# Energy as a distance: a free particle and a two-level model

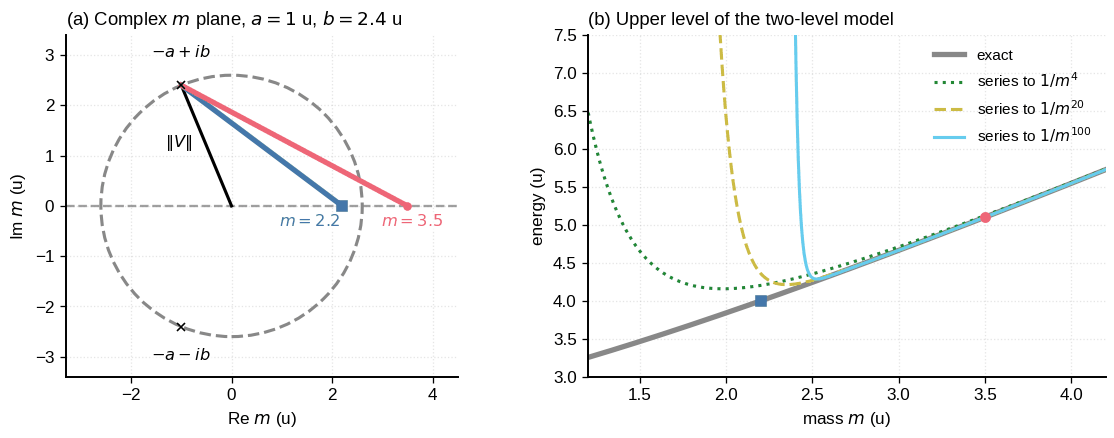

A free relativistic particle of momentum $p$ has energy $\sqrt{m^2+p^2}$ (with $c=1$): the hypotenuse of a right triangle with sides $m$ and $p$. The figure shows a close relative, a two-level model with Hamiltonian

$$H=(m+a)\sigma_z+b\,\sigma_x .$$

Its upper level is $\sqrt{(m+a)^2+b^2}$. The coupling $b$ plays the part of momentum, and $a$ is an extra shift of the mass. All quantities are in one arbitrary energy unit, u.

## What carries over

The energy is still a hypotenuse, and panel (a) draws it. The blue line runs 3.2 u across and 2.4 u up, so its length is

$$\sqrt{3.2^2+2.4^2}=4.0\ \text{u}.$$

Now find the blue square in panel (b): its height is that length. Do the same with the red line, and you can predict the height of the red dot before looking. A ruler in the complex mass plane measures an energy level.

Both lines end at the upper cross. It and its mirror image below the real axis mark the complex masses at which the square root vanishes and the upper and lower levels meet. No real mass reaches them, yet they limit the expansion in powers of $1/m$. It converges only for masses farther from the origin than the crosses, which means outside the dashed circle. For the free particle the crosses sit at $\pm ip$, giving the familiar condition $m>p$.

Follow the circle to where it cuts the positive real axis, then find that mass in panel (b). The light blue curve, with terms up to $1/m^{100}$, breaks away from the exact level just below it. At the blue square, inside the circle, the short green series does better than the longer yellow one, and the light blue curve has left the panel.

## What changes

The shift $a$ moves both crosses to the left, off the vertical axis. Their distance from the origin, the black line, is now $\sqrt{a^2+b^2}$. This is also $\|V\|$, the size of the part of $H$ that doesn't contain $m$. So the shift makes the circle larger than $b$ alone would.

But the shift also offers a way out. Expand in $1/(m+a)$ instead, and distances are counted from $-a$, midway between the crosses. The new circle has radius $b=2.4$ u and reaches the real axis at $m=-1+2.4=1.4$ u. The blue square now lies outside, and its series begins

$$3.2+\frac{2.4^2}{2\times3.2}-\frac{2.4^4}{8\times3.2^3}+\dots=3.2+0.9-0.13+\dots$$

Three terms give 3.97 u, already close to the length of the blue line. The level and the crosses are the same as before; only the point from which we measure has moved. For the free particle, $a=0$ and the two circles coincide, so this choice never shows.